# Radial and axial ohmic heating in a very-high-frequency capacitive discharge

The radio-frequency (RF) current that crosses a capacitive discharge is encircled by a magnetic field. This field oscillates and induces a radial electric field, so the bulk electrons are driven along the plates as well as across the gap. We call the ohmic heating by the axial field $E_z$ *capacitive* and the ohmic heating by the radial field $E_r$ *inductive*. Their ratio, at a distance $r$ from the axis, follows from Maxwell's equations and the electron equation of motion.

## 1. Premises and conventions

We use SI units and cylindrical coordinates $(r,\varphi,z)$, with $z=0$ in the midplane of the gap. A quantity oscillating at the angular frequency $\omega$ is written $\mathrm{Re}[X\exp(i\omega t)]$, so the complex amplitude $X$ is a peak value. The electron has charge $-e$ and mass $m$. The vacuum wavenumber is $k_0=\omega/c$, and the permeability is $\mu_0$ everywhere.

The model rests on five premises.

1. **Geometry.** Two parallel, perfectly conducting electrodes lie at $z=\pm L$. A plasma slab fills $|z|<d$. Between the slab and each electrode lies a sheath of fixed thickness $s$, so that $L=d+s$.
2. **Electrons.** In the slab the electrons form a cold fluid of uniform density $n$, with a constant momentum-transfer collision frequency $\nu>0$. They respond linearly to the electric field, and there is no static magnetic field.
3. **Ions and sheaths.** Ions of either sign are immobile at the frequency $\omega$. The sheaths contain no electrons, so their relative permittivity is 1. In an electronegative plasma, $n$ is the density of the electrons and not that of the positive ions.
4. **Symmetry.** The field has a single frequency, is independent of $\varphi$ and is finite on the axis. Its components are $E_r$, $E_z$ and $H_\varphi$. The discharge is driven symmetrically, which means that $H_\varphi$ is even in $z$.
5. **One radial mode.** At the radii considered, the field consists of the fundamental mode. This is the mode whose radial wavenumber $k$ tends to $k_0$ when the slab thickness tends to zero.

Further conditions, needed for the closed form of the result, are introduced in Section 5.

## 2. Conductivity and local heating

By premise 2, the amplitude $\mathbf v$ of the electron velocity obeys $m(i\omega+\nu)\mathbf v=-e\mathbf E$. The conduction current density is $\mathbf j=-ne\mathbf v=\sigma\mathbf E$, with

$$\sigma=\frac{\varepsilon_0\omega_p^2}{\nu+i\omega},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m}. \tag{1}$$

We combine the conduction and displacement currents by writing $\sigma+i\omega\varepsilon_0=i\omega\varepsilon_0\varepsilon_p$. This defines the relative permittivity of the plasma,

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega(\omega-i\nu)}. \tag{2}$$

The plasma frequency also defines a length, the collisionless skin depth $\delta$, and with it a dimensionless half-thickness $a$:

$$\delta=\frac{c}{\omega_p}=\sqrt{\frac{m}{\mu_0ne^2}},\qquad a=\frac{d}{\delta}. \tag{3}$$

The symbol $\delta$ keeps this meaning throughout, whatever the value of $\nu$.

The power given to the electrons per unit volume, averaged over a period, is $q=\tfrac12\mathrm{Re}(\mathbf j\cdot\mathbf E^*)$. Since $\sigma$ is a scalar,

$$q=\tfrac12\,\mathrm{Re}\,\sigma\,\left(|E_r|^2+|E_z|^2\right),\qquad \mathrm{Re}\,\sigma=\frac{\varepsilon_0\omega_p^2\,\nu}{\nu^2+\omega^2}. \tag{4}$$

There is no cross term between $E_r$ and $E_z$, so the heating splits into a radial and an axial part. Both parts carry the same factor $\mathrm{Re}\,\sigma$, which is uniform in the slab. Their ratio is therefore fixed by the shape of the field.

## 3. The field in the slab and in the sheaths

### The wave equation

Consider a uniform layer of relative permittivity $\varepsilon$, equal to $\varepsilon_p$ in the slab and to 1 in a sheath. Under premise 4, the radial and axial components of the Ampère–Maxwell law $\nabla\times\mathbf H=i\omega\varepsilon_0\varepsilon\mathbf E$ are

$$i\omega\varepsilon_0\varepsilon E_r=-\frac{\partial H_\varphi}{\partial z},\qquad i\omega\varepsilon_0\varepsilon E_z=\frac1r\frac{\partial (rH_\varphi)}{\partial r}. \tag{5}$$

The azimuthal component of Faraday's law is

$$\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}=-i\omega\mu_0H_\varphi. \tag{6}$$

Multiply (6) by $i\omega\varepsilon_0\varepsilon$, insert (5) and use $\omega^2\mu_0\varepsilon_0=k_0^2$. The result is an equation for the magnetic field:

$$\frac{\partial^2H_\varphi}{\partial z^2}+\frac{\partial}{\partial r}\left[\frac1r\frac{\partial(rH_\varphi)}{\partial r}\right]+k_0^2\varepsilon H_\varphi=0. \tag{7}$$

We look for a product of a function of $r$ and a function of $z$. With the separation constant $-k^2$, the radial factor obeys Bessel's equation of order one, and the solution that is finite on the axis is $J_1(kr)$. The Bessel functions satisfy

$$\frac1r\frac{d}{dr}\left[rJ_1(kr)\right]=kJ_0(kr),\qquad \frac{d}{dr}J_0(kr)=-kJ_1(kr),$$

so the middle term of (7) equals $-k^2H_\varphi$. The axial factor then obeys a linear equation with constant coefficients, whose solutions are hyperbolic functions.

### The slab

The solution that is even in $z$ is

$$H_\varphi=H_0J_1(kr)\cosh\alpha z,\qquad \alpha^2=k^2-k_0^2\varepsilon_p, \tag{8}$$

where $H_0$ is an amplitude set by the drive. Equations (5) give the electric field:

$$E_r=-\frac{\alpha H_0}{i\omega\varepsilon_0\varepsilon_p}J_1(kr)\sinh\alpha z,\qquad E_z=\frac{kH_0}{i\omega\varepsilon_0\varepsilon_p}J_0(kr)\cosh\alpha z. \tag{9}$$

The radial field vanishes on the axis and in the midplane. The axial field is nonzero at the centre of the discharge.

### The sheaths and the dispersion relation

The fields must match at the slab boundary for every $r$, so the sheath field has the same $k$. The tangential field $E_r$ vanishes on the electrode, and by (5) this requires $\partial H_\varphi/\partial z=0$ at $z=L$. In the upper sheath, therefore,

$$H_\varphi=H_sJ_1(kr)\cosh\beta(L-z),\qquad \beta^2=k^2-k_0^2, \tag{10}$$

and (5) gives $i\omega\varepsilon_0E_r=\beta H_sJ_1(kr)\sinh\beta(L-z)$. The lower sheath follows by symmetry.

The slab boundary carries no surface current, so $H_\varphi$ is continuous at $z=d$. The tangential field $E_r$ is continuous there as well. The two conditions read

$$H_0\cosh\alpha d=H_s\cosh\beta s,\qquad -\frac{\alpha}{\varepsilon_p}H_0\sinh\alpha d=\beta H_s\sinh\beta s.$$

Dividing the second by the first removes the amplitudes and leaves the dispersion relation

$$\frac{\alpha}{\varepsilon_p}\tanh\alpha d+\beta\tanh\beta s=0. \tag{11}$$

A second relation between $\alpha$ and $\beta$ comes from their definitions. Their squares differ by $k_0^2(1-\varepsilon_p)$, and with (2) and (3) this gives

$$\alpha^2=\beta^2+\frac{1}{\delta^2(1-i\nu/\omega)}. \tag{12}$$

Equations (11) and (12) determine $\alpha^2$ and $\beta^2$, and hence $k^2$. These are complex numbers when $\nu>0$. The signs chosen for their square roots do not affect the heating ratio.

## 4. The heating ratio for a general mode

Let $P_r(r)$ and $P_z(r)$ be the two parts of (4), each integrated across the slab from $-d$ to $d$. They are powers per unit electrode area. Inserting (9) gives

$$P_r=A\,|\alpha|^2\,|J_1(kr)|^2N_-,\qquad P_z=A\,|k|^2\,|J_0(kr)|^2N_+, \tag{13}$$

where the common factor and the two axial integrals are

$$A=\frac{\mathrm{Re}\,\sigma\,|H_0|^2}{2\omega^2\varepsilon_0^2|\varepsilon_p|^2},\qquad N_-=\int_{-d}^{d}|\sinh\alpha z|^2dz,\qquad N_+=\int_{-d}^{d}|\cosh\alpha z|^2dz.$$

To evaluate the integrals, write $\alpha=\alpha'+i\alpha''$ with real $\alpha'$ and $\alpha''$. Multiplying each hyperbolic function by its complex conjugate gives

$$|\sinh\alpha z|^2=\tfrac12(\cosh2\alpha'z-\cos2\alpha''z),\qquad |\cosh\alpha z|^2=\tfrac12(\cosh2\alpha'z+\cos2\alpha''z).$$

Integration term by term yields

$$N_\pm=\frac{\sinh2\alpha'd}{2\alpha'}\pm\frac{\sin2\alpha''d}{2\alpha''}. \tag{14}$$

The factor $A$ cancels in the ratio of inductive to capacitive heating:

$$\mathcal R(r)\equiv\frac{P_r}{P_z}=|\alpha|^2\left|\frac{J_1(kr)}{kJ_0(kr)}\right|^2\frac{N_-}{N_+}. \tag{15}$$

This expression uses premises 1 to 5 and no further approximation. It holds wherever $J_0(kr)\neq0$. At given $n$, $\nu$ and $s$, it does not depend on the amplitude of the drive.

## 5. Reduction to the skin-effect formula

Three conditions turn (15) into a closed form.

### Condition A: weak collisions and a dense plasma

Take $\nu\ll\omega\ll\omega_p$. To leading order, (2) becomes $\varepsilon_p=-\omega_p^2/\omega^2=-1/(k_0\delta)^2$, and (12) becomes $\alpha^2=\beta^2+1/\delta^2$. Both $P_r$ and $P_z$ tend to zero with $\nu$ at a fixed field amplitude. Their ratio has a finite limit, because $\mathrm{Re}\,\sigma$ has already cancelled.

### Condition B: the skin depth sets the axial profile

We seek the root of (11) for which $|\beta|\delta\ll1$ and $|\beta|s\ll1$, and then determine when it has these properties. The first inequality gives $\alpha=1/\delta$, and the second gives $\tanh\beta s=\beta s$. Equation (11) becomes

$$-k_0^2\,\delta\tanh a+\beta^2s=0,$$

so that

$$\beta^2=k_0^2\,\frac{\delta}{s}\tanh a,\qquad k^2=k_0^2\left(1+\frac{\delta}{s}\tanh a\right). \tag{16}$$

As $d\to0$ this root gives $k\to k_0$, so it is the fundamental mode of premise 5. It satisfies the two inequalities provided that

$$\eta\equiv\beta^2\delta^2=\frac{\omega^2}{\omega_p^2}\,\frac{\delta}{s}\tanh a\ll1,\qquad \beta^2s^2=k_0^2\,s\,\delta\tanh a\ll1. \tag{17}$$

These two inequalities are condition B. Since $\tanh a\le a$, it is sufficient that $\omega^2d/(\omega_p^2s)\ll1$ and $k_0^2sd\ll1$.

Under conditions A and B we put $\alpha'=1/\delta$ and let $\alpha''\to0$. The second term of (14) tends to $d=a\delta$, and so

$$N_\pm=\frac{\delta}{2}\left(\sinh2a\pm2a\right).$$

### Condition C: radii small compared with the radial wavelength

Take $|k|r\ll1$. With $x=kr$, the Bessel series are $J_0=1-x^2/4+\dots$ and $J_1=(x/2)(1-x^2/8+\dots)$. Their quotient is $(x/2)(1+x^2/8+\dots)$, and therefore

$$\left|\frac{J_1(kr)}{kJ_0(kr)}\right|^2=\frac{r^2}{4}\left[1+\frac{\mathrm{Re}(k^2)\,r^2}{4}+\dots\right]. \tag{18}$$

The leading term does not contain $k$. For real $k$, the first relative correction is $(kr)^2/4$.

### Result

Insert $|\alpha|^2=1/\delta^2$, the reduced integrals $N_\pm$ and the leading term of (18) into (15). Under premises 1 to 5 and conditions A to C,

$$\boxed{\;\mathcal R(r)=\frac{r^2}{4\delta^2}\,F(a),\qquad F(a)=\frac{\sinh2a-2a}{\sinh2a+2a},\qquad a=\frac d\delta\;} \tag{19}$$

No restriction has been placed on $a$. The frequency, the collision frequency and the sheath thickness appear in the conditions of validity, but at given $d$ they have dropped out of the formula.

## 6. Dependence on the electron density

### Thin slab

For $a\ll1$, the numerator and denominator of $F$ expand as

$$\sinh2a-2a=\frac{4a^3}{3}\left(1+\frac{a^2}{5}+\dots\right),\qquad \sinh2a+2a=4a\left(1+\frac{a^2}{3}+\dots\right).$$

Their quotient is $F=(a^2/3)(1-2a^2/15+\dots)$. Keeping the leading term in (19) and using (3),

$$\mathcal R=\frac{r^2d^2}{12\,\delta^4}=\frac{r^2d^2}{12}\left(\frac{\mu_0e^2}{m}\right)^2n^2. \tag{20}$$

At fixed $r$ and $d$, the ratio in a thin slab grows as the square of the electron density.

### Thick slab

For $a\gg1$, the hyperbolic sine dominates both parts of $F$. Then $F\to1$ and $\mathcal R\to r^2/(4\delta^2)$, which is linear in $n$. In this limit both field components in (9) decay into the slab as $\exp[-(d-|z|)/\delta]$. They heat the same two skin layers, in which $|E_r/E_z|=r/(2\delta)$.

### The exponent between the limits

Define the local exponent $p=\partial\ln\mathcal R/\partial\ln n$ at fixed $r$ and $d$. Since $1/\delta^2\propto n$ and $a\propto n^{1/2}$, equation (19) gives $p=1+aF'/(2F)$. The quotient rule gives $F'=(8a\cosh2a-4\sinh2a)/(\sinh2a+2a)^2$, and hence

$$p=1+\frac{2a\,(2a\cosh2a-\sinh2a)}{\sinh^22a-4a^2}. \tag{21}$$

The fraction is positive, because $\tanh2a<2a<\sinh2a$ for $a>0$. The ratio therefore rises faster than linearly with density at every finite $a$. The exponent behaves as $2-2a^2/15$ for small $a$ and tends to 1 for large $a$.

### Thin slab with arbitrary collision frequency

The square law does not require $\nu\ll\omega$. For $|\alpha|d\ll1$, the integrands of $N_-$ and $N_+$ reduce to $|\alpha|^2z^2$ and 1, so $N_-/N_+=|\alpha|^2d^2/3$. With condition C, equation (15) becomes $\mathcal R=|\alpha|^4r^2d^2/12$. If $|\beta|^2$ is small compared with the modulus of the last term in (12), it follows that

$$\mathcal R=\frac{r^2d^2}{12\,\delta^4\,(1+\nu^2/\omega^2)}. \tag{22}$$

Collisions lower the ratio by a factor that is independent of $n$ at fixed $\nu$.

## 7. Why the radial heating is inductive

Faraday's law gives a second route to (20), which shows where each power of $n$ comes from. Assume conditions A to C and $a\ll1$. By (9), the axial current density $j_z$ is then uniform to leading order. Because $\omega\ll\omega_p$, the conduction current dominates the displacement current in the slab, and Ampère's law for a circle of radius $r$ gives $H_\varphi=j_zr/2$.

By (8) and (9), the term $\partial E_z/\partial r$ in (6) has a modulus $|k^2/(k_0^2\varepsilon_p)|$ times that of the right-hand side. This factor equals $k^2\delta^2=\omega^2/\omega_p^2+\eta$, which is small under conditions A and B. The radial field is thus induced by the oscillating magnetic flux. Integrating (6) from the midplane, where $E_r=0$, and using Ohm's law for the axial field, we find

$$E_r=-\tfrac12\,i\omega\mu_0\,j_z\,r\,z,\qquad E_z=\frac{j_z}{\sigma}.$$

Insert these fields into (4) and integrate across the slab. With $\mathrm{Re}\,\sigma/|\sigma|^2=m\nu/(ne^2)$, and with $\mathrm{Re}\,\sigma=ne^2\nu/(m\omega^2)$ for $\nu\ll\omega$, the two powers are

$$P_z=\frac{m\nu d}{ne^2}\,|j_z|^2,\qquad P_r=\frac{ne^2\nu\mu_0^2\,r^2d^3}{12\,m}\,|j_z|^2. \tag{23}$$

Their quotient reproduces (20). At a given axial current, the axial heating falls as $1/n$, because more electrons carry that current with a smaller field. The induced radial field is set by the current and is independent of $n$, so the radial heating rises as $n$. Together these two factors give $n^2$.

## 8. Consequences for the radial profile

**Crossover radius.** Setting $\mathcal R=1$ in (19) gives the radius at which the two kinds of heating are equal:

$$r_\times=\frac{2\delta}{\sqrt{F(a)}}. \tag{24}$$

For a thin slab this is $2\sqrt3\,\delta^2/d$. Equation (24) applies when $r_\times$ itself satisfies condition C.

**Power within a disc.** To leading order in $kr$, $P_z$ is uniform and $P_r$ is proportional to $r^2$. The area average of $r^2$ over a disc is half its value at the rim. The ratio of the total inductive to the total capacitive power within a radius $r$ is therefore $\mathcal R(r)/2$.

**Curvature on the axis.** The total heating per unit area is $P=P_z(1+\mathcal R)$. For the real $k$ of (16), $P_z$ is proportional to $J_0^2(kr)=1-k^2r^2/2+\dots$, so that

$$\frac{P(r)}{P(0)}=1+Cr^2+O(r^4),\qquad C=\frac{F(a)}{4\delta^2}-\frac{k^2}{2}. \tag{25}$$

The first term of $C$ is the inductive heating. The second is the radial decline of the axial field in the standing wave. The bulk ohmic heating has a local maximum on the axis when $C<0$ and a local minimum when $C>0$.

## 9. Numerical illustration: a chlorine discharge at 81 MHz

Consider a model chlorine plasma driven at 81 MHz in a gap of $2L$ = 25 mm, and evaluate the heating at $r$ = 100 mm. By premise 3 the positive and negative chlorine ions carry no RF current, so the gas enters through $n$, $\nu$ and $s$. We assume an electron density of 5 × 10¹⁶ m⁻³, a collision frequency of 5 × 10⁷ s⁻¹ and a sheath thickness of 2.5 mm. These three values are assumed parameters, and the results below are those of the model.

The slab has the half-thickness $d$ = 10 mm. The plasma frequency is $\omega_p$ = 1.26 × 10¹⁰ s⁻¹, which gives $\delta$ = 23.8 mm and $a$ = 0.421. The parameters in the three conditions are as follows.

- Condition A: $\nu/\omega$ = 0.098 and $\omega/\omega_p$ = 0.040.
- Condition B: $\eta$ = 0.0062 and $\beta^2s^2$ = 6.8 × 10⁻⁵.
- Condition C: equation (16) gives $k$ = 3.71 m⁻¹, so $kr$ = 0.371, and the first correction in (18) is $(kr)^2/4$ = 0.034.

With $F(a)$ = 0.0576, equation (19) gives $\mathcal R$ = 0.255. The thin-slab form (20) gives 0.261.

For comparison, solving (11) and (12) with the complex permittivity (2) and inserting the root into (15) gives $\mathcal R$ = 0.265. This is 3.9 percent above the value from (19). Most of the difference comes from the full Bessel quotient in (18), which exceeds its leading term by 3.6 percent.

The table repeats the calculation for half, twice and four times the assumed density, with $s$, $d$ and $r$ held fixed.

| $n$ (m⁻³) | $\delta$ (mm) | $a$ | $\eta$ | $kr$ | $\mathcal R$ from (19) | $\mathcal R$ from (20) | $p$ from (21) |
|---|---|---|---|---|---|---|---|
| 2.5 × 10¹⁶ | 33.6 | 0.298 | 0.013 | 0.375 | 0.0645 | 0.0653 | 1.99 |
| 5.0 × 10¹⁶ | 23.8 | 0.421 | 0.0062 | 0.371 | 0.255 | 0.261 | 1.98 |
| 1.0 × 10¹⁷ | 16.8 | 0.595 | 0.0029 | 0.364 | 0.995 | 1.04 | 1.95 |
| 2.0 × 10¹⁷ | 11.9 | 0.842 | 0.0013 | 0.351 | 3.78 | 4.18 | 1.90 |

The successive doublings of the density multiply the ratio (19) by 3.95, 3.90 and 3.80. These factors lie just below the value 4 of the square law and decrease as $a$ grows.

How far in density does the square law hold? The plot shows the ratio (19) against $n$ at $r$ = 100 mm and $d$ = 10 mm, together with the thin-slab form (20) and the thick-slab limit $r^2/(4\delta^2)$. The ratio still follows the square law closely where the two kinds of heating become equal, near 1.0 × 10¹⁷ m⁻³, and bends over to the linear law around 8.5 × 10¹⁷ m⁻³, where $a=\sqrt3$ and the two limiting lines cross.

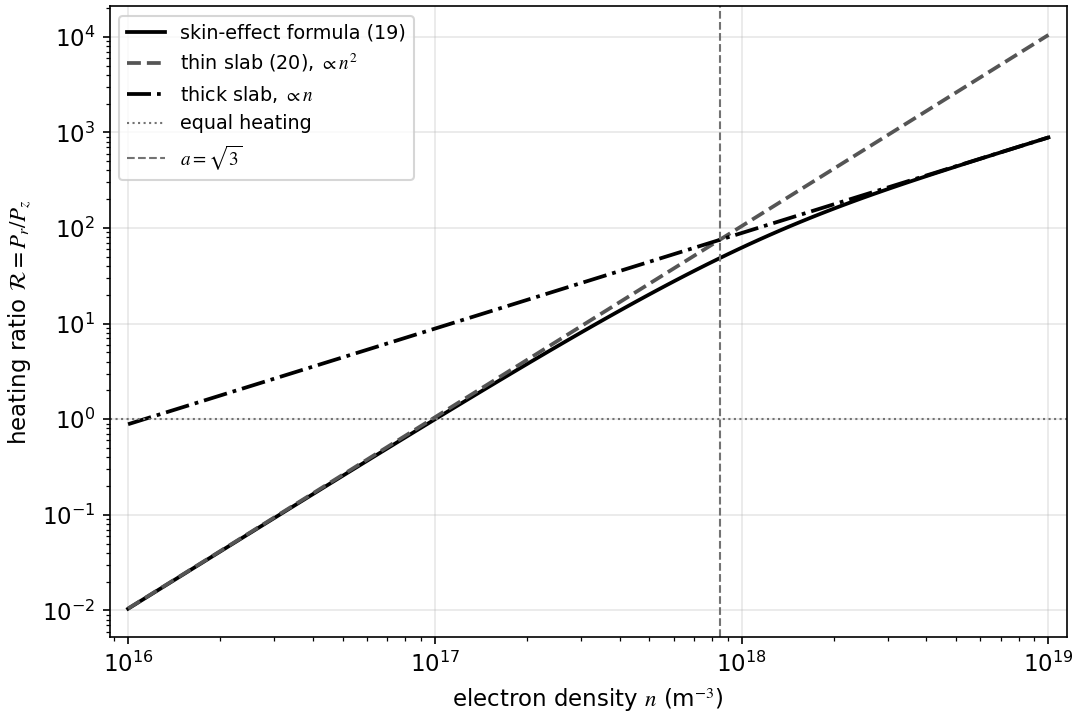

The coefficient $C$ of (25) is −0.59 m⁻² in the first row and 19 m⁻² in the second. Between these two densities the axis changes from a local maximum of the bulk ohmic heating to a local minimum. At the highest density, (24) gives $r_\times$ = 51.4 mm, where $kr_\times$ = 0.18. At $r$ = 100 mm the inductive heating of that model plasma is then 3.78 times the capacitive heating.